SCHOTTKY FORWARD DROP, LEAKAGE AND THE OPTIMUM BARRIER
Comments on four lines

The lines

(1) V_F = φ_B + V_T ln[J_F/(A*T²)] + R_on J_F
(2) J_R = J_F exp[−(V_F − R_on J_F)/V_T]
(3) Least loss: (1 − D) J_R V_R = D J_F V_T
(4) φ_opt = V_T ln{(1 − D) A*T² V_R/(D J_F V_T)}

Comment 1, on the symbols.
V_T = kT/q is the thermal voltage. The barrier φ_B is in volts, so the barrier energy is qφ_B, measured from the metal Fermi level up to the conduction-band edge at the contact. The semiconductor is n-type, and forward bias makes the metal positive. J_F is the forward current density, J_R the magnitude of the reverse current density, V_R the magnitude of the blocking voltage, A* the effective Richardson constant, and R_on the series resistance times area. The diode carries J_F during a fraction D of each period and blocks V_R during the rest.

Comment 2, on "loss".
The quantity minimised is the mean power per area spent in conduction and in blocking,

(5) P = D J_F V_F + (1 − D) J_R V_R.

Loss during the transitions is left out of P. The barrier varies while T, J_F, V_R, D, A* and R_on stay fixed.

Comment 3, on the two inequalities behind lines (1) to (4).
The junction law derived below has the form J = J_s[exp(V_j/V_T) − 1], where V_j is the voltage across the junction alone. Two simplifications follow from two premises. If J_F ≫ J_s, the 1 is dropped in the forward state. If V_R ≫ V_T, the exponential is dropped in the reverse state, and J_R = J_s. Comment 11 restores the 1.

FIRST DERIVATION: ELECTRON FLUX AND A DERIVATIVE

Comment 4, on where A*T² comes from.
Take one isotropic parabolic band of mass m. Put the zero of energy at the metal Fermi level. The barrier top then lies at qφ_B and the quasi-Fermi level of the semiconductor at qV_j. Let this level stay flat up to the barrier top, and let the occupation there be the Boltzmann tail. A full Maxwellian at the barrier top has the density

n = N_C exp[−(φ_B − V_j)/V_T], N_C = 2[mkT/(2πħ²)]^(3/2).

The electrons that come from the semiconductor fill the half with velocity v > 0 towards the metal. Their flux is n times

∫₀^∞ v √[m/(2πkT)] exp[−mv²/(2kT)] dv = √[kT/(2πm)].

If each of them enters the metal, the current density is q n √[kT/(2πm)]. The prefactor multiplies out to

q N_C √[kT/(2πm)] = q m k²T²/(2π²ħ³) = A*T²,

which defines A* = q m k²/(2π²ħ³).

Comment 5, on the opposite flow.
Electrons leaving the metal face the barrier φ_B at every bias, because φ_B is taken as independent of bias. Their current therefore keeps its value at V_j = 0, where the net current vanishes and the two flows are equal. Subtraction gives

J = A*T² exp(−φ_B/V_T) [exp(V_j/V_T) − 1].

Hence J_s = A*T² exp(−φ_B/V_T).

Comment 6, on lines (1) and (2).
With J_F ≫ J_s the law reads J_F = A*T² exp[(V_j − φ_B)/V_T]. Solving for V_j and adding the series drop R_on J_F gives line (1). Line (2) follows on dividing J_R = J_s by J_F = J_s exp(V_j/V_T) and writing V_j = V_F − R_on J_F. The factor A*T² exp(−φ_B/V_T) stands in both currents and cancels.

Comment 7, on lines (3) and (4).
Insert line (1) and J_R = A*T² exp(−φ_B/V_T) into (5). One volt of barrier adds one volt to V_F, so ∂V_F/∂φ_B = 1, while ∂J_R/∂φ_B = −J_R/V_T. Therefore

∂P/∂φ_B = D J_F − (1 − D) V_R J_R/V_T.

Setting this to zero gives line (3). The second derivative is (1 − D) V_R J_R/V_T², which is positive for every φ_B, so the stationary point is the one minimum. Substituting J_R = A*T² exp(−φ_opt/V_T) into line (3) and taking the logarithm gives line (4).

SECOND DERIVATION: CONDUCTING MODES AND AN INEQUALITY

Comment 8, on obtaining line (2) before A* is known.
Treat the contact as a conductor between two electron reservoirs. At energy ε above the barrier top, the open modes are those whose transverse wavevector satisfies ħ²k²/(2m) ≤ ε. They fill a disc in the transverse plane, and their number per area is

M(ε) = π(2mε/ħ²)/(2π)² = mε/(2πħ²).

By the Landauer formula, each mode with its two spins carries (2q/h) 𝒯(ε)(f_s − f_m) dε in the interval dε. Here 𝒯 is the transmission averaged over the open modes, taken as independent of bias, and f_s and f_m are the occupations set by semiconductor and metal. In the Boltzmann tail f_s = f_m exp(V_j/V_T) at every energy, so the bias factor leaves the integral:

J = [exp(V_j/V_T) − 1] (2q/h) ∫₀^∞ M(ε) 𝒯(ε) f_m dε.

The integral with its prefactor is the saturated reverse current J_R. Thus J_F = J_R[exp(V_j/V_T) − 1], and line (2) follows for J_F ≫ J_R. Neither the barrier, the mass nor the transmission had to be evaluated.

Comment 9, on line (3) without a derivative.
Let j = J_R/J_F and a = D V_T/[(1 − D)V_R]. By line (2), V_F = R_on J_F − V_T ln j. Dividing (5) by D J_F gives

P/(D J_F) = R_on J_F + V_T(−ln j + j/a)
= R_on J_F + V_T[−ln a + j/a − ln(j/a)].

For x > 0, ln x = ∫₁^x dt/t ≤ x − 1, with equality at x = 1 alone. Hence x − ln x ≥ 1, and with x = j/a

(6) P ≥ D J_F {R_on J_F + V_T[1 + ln((1 − D)V_R/(D V_T))]}.

Equality requires j = a, which is line (3). The bound contains neither φ_B nor A*.

Comment 10, on returning to the barrier.
To state which barrier gives j = a, set 𝒯 = 1 and f_m = exp[−φ_B/V_T − ε/(kT)] in the integral of Comment 8. Since ∫₀^∞ ε exp[−ε/(kT)] dε = (kT)²,

J_R = (2q/h)(m/2πħ²)(kT)² exp(−φ_B/V_T) = A*T² exp(−φ_B/V_T),

with the same A* as in Comment 4. Inserting this J_R into line (2) and solving for V_F gives line (1). Setting J_R = aJ_F and solving for φ_B gives line (4).

WHAT EACH ROUTE ASSUMES

The first route assumes a Maxwellian at the barrier top, in equilibrium with the semiconductor, and full passage of the electrons moving towards the metal. It needs the law for J_s(φ_B) from the start, because it differentiates with respect to φ_B.

The second route assumes two reservoirs joined by modes whose transmission at each energy does not depend on bias. Lines (2) and (3) and the bound (6) need no value of that transmission. Lines (1) and (4) need 𝒯 = 1 and the parabolic mass. A constant 𝒯 < 1 that does not vary with φ_B replaces A* by 𝒯A*.

Both routes assume Boltzmann tails, a uniform contact, a barrier equal in the forward and reverse states, J_F ≫ J_R, V_R ≫ V_T, and an R_on that does not depend on the barrier.

COMMENTS ON USING THE RESULT

Comment 11, on the dropped 1.
With the 1 retained, V_F = R_on J_F + V_T ln(1 + 1/j), and the stationary condition becomes j(1 + j) = a instead of j = a. Its positive root is j₁ = [√(1 + 4a) − 1]/2. The optimum barrier then exceeds line (4) by V_T ln(a/j₁) = V_T ln(1 + j₁).

Comment 12, on a 4H-SiC model diode.
Consider a diode rated for 1200 V that blocks V_R = 800 V and carries J_F = 200 A/cm² with D = 0.4 at T = 450 K. The model uses an assumed A* = 146 A/(cm² K²) and an assumed R_on = 0.001 Ω cm². This A* corresponds to a model mass m of 1.21 electron masses. A titanium contact is represented by an assumed barrier of 1.2 V and a nickel contact by an assumed barrier of 1.6 V. The results below belong to this model.

Titanium model: V_F = 0.938 V, J_R = 1.07 × 10⁻⁶ A/cm², P = 75.07 W/cm².
Nickel model: V_F = 1.34 V, J_R = 3.56 × 10⁻¹¹ A/cm², P = 107.1 W/cm².
Optimum: φ_opt = 0.863 V, V_F = 0.601 V, J_R = 0.00646 A/cm², P = 51.18 W/cm².

Both assumed barriers lie above φ_opt, so the lower one gives the smaller loss. The correction of Comment 11 is 1.25 × 10⁻⁶ V. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016). It exceeds qφ_opt, so the optimum places the metal Fermi level inside the gap at the contact.

Comment 13, on what line (3) balances.
The two losses are not equal at the optimum. Leakage loss equals D J_F V_T, whereas conduction loss equals D J_F V_F. Their ratio is V_T/V_F, here 0.0645. The balance is between marginal changes: a small rise δ of the barrier adds D J_F δ to the conduction loss and removes (1 − D)J_R V_R δ/V_T from the leakage loss.

Where does the total loss reach its minimum, if not where the two losses are equal? The figure shows both losses and their sum P against φ_B for the model diode, with T = 450 K, J_F = 200 A/cm², V_R = 800 V, D = 0.4, A* = 146 A/(cm² K²) and R_on = 0.001 Ω cm² held fixed. The two loss curves cross at a barrier below φ_opt, whereas P is least at φ_opt, where the rise of the conduction loss cancels the fall of the leakage loss.

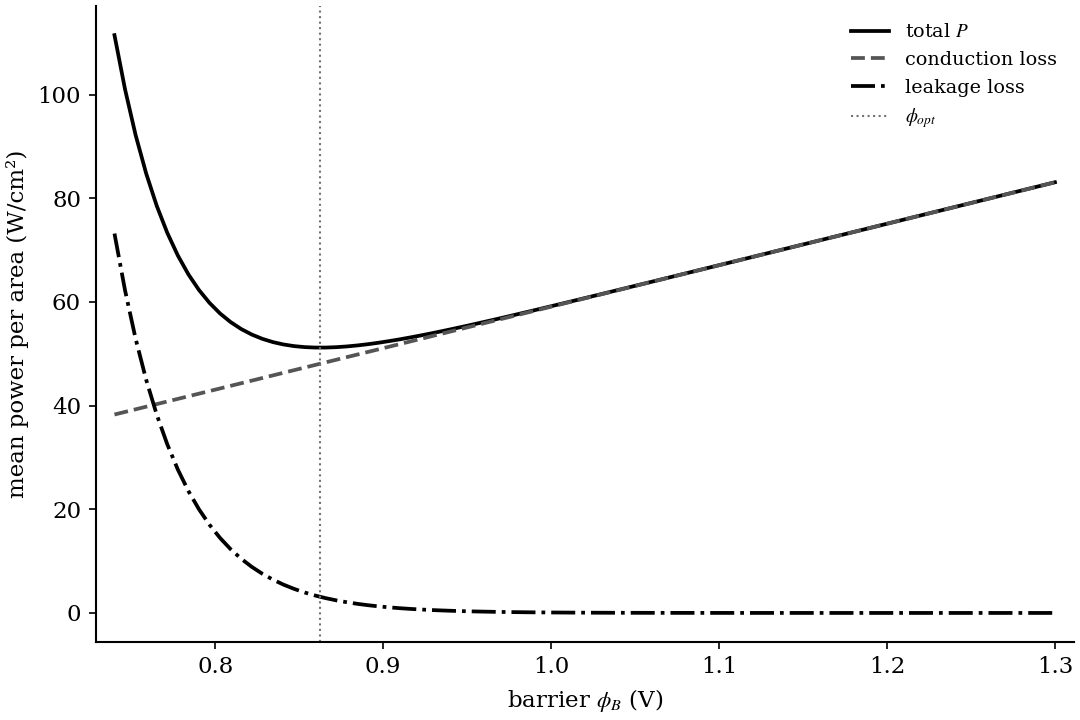

Comment 14, on "independent of A*".
Line (2) is a relation between V_F and J_R at fixed J_F, T and R_on. Two contacts with different A* and different φ_B but equal V_F therefore have equal J_R. At a fixed barrier, by contrast, J_R is proportional to A*. Doubling A* raises φ_opt by V_T ln 2, here 26.9 mV, and leaves V_F, J_R and P at the optimum unchanged. Line (2) also gives the rate of exchange: lowering V_F by V_T ln 10, here 89.3 mV, multiplies J_R by ten.

Comment 15, on missing the optimum.
Let φ_B = φ_opt + δ. Then j/a = exp(−δ/V_T), and the expression in Comment 9 gives

P − P_min = D J_F V_T [δ/V_T + exp(−δ/V_T) − 1].

For δ > 0 the excess is at most D J_F δ; for δ < 0 it contains a growing exponential. At equal distance |δ|, the low side costs more by 2D J_F V_T[sinh(|δ|/V_T) − |δ|/V_T], which is positive. In the model diode, a barrier 0.1 V too high costs 5.13 W/cm², and one 0.1 V too low costs 29.8 W/cm².

Comment 16, on temperature.
The argument of the logarithm in line (4) is proportional to T, because A*T² is divided by V_T. With J_F, V_R, D and A* fixed,

dφ_opt/dT = φ_opt/T + k/q,

which is 2.00 mV/K at the stated temperature. For φ_opt > 0 the slope is positive, so a barrier that is optimal at one temperature is too low at a higher one.

Comment 17, on titanium against nickel at high temperature.
Compare two fixed barriers φ_1 < φ_2 at the same temperature and with the same R_on. The series drop and the logarithm in line (1) cancel in the difference, and the losses are equal when

D J_F(φ_2 − φ_1) = (1 − D)V_R A*T²[exp(−φ_1/V_T) − exp(−φ_2/V_T)].

The right side grows with temperature as long as V_T < φ_1. The factor T² grows, and the derivative of the bracket with respect to V_T is [s_1 exp(−s_1) − s_2 exp(−s_2)]/V_T with s = φ/V_T. This is positive because s exp(−s) falls for s > 1. In that range there is at most one crossing, with the lower barrier better below it and the higher barrier better above it. For the two assumed barriers the crossing lies at 672 K.

Comment 18, on a barrier that is lower in reverse.
Suppose the blocking field lowers the barrier by Δ, with Δ independent of φ_B, while φ_B remains the forward barrier. The reverse current becomes J_R = J_F exp[(Δ − V_F + R_on J_F)/V_T], which still contains no A*. The leakage term in (5) is multiplied by exp(Δ/V_T), a constant during the minimisation. Line (3) therefore keeps its form with the new J_R, and φ_opt rises by Δ. The forward drop at the optimum rises by Δ as well, and the least loss by D J_F Δ. For an assumed Δ = 0.15 V, the optimum of the model diode moves to 1.01 V, still below both assumed barriers.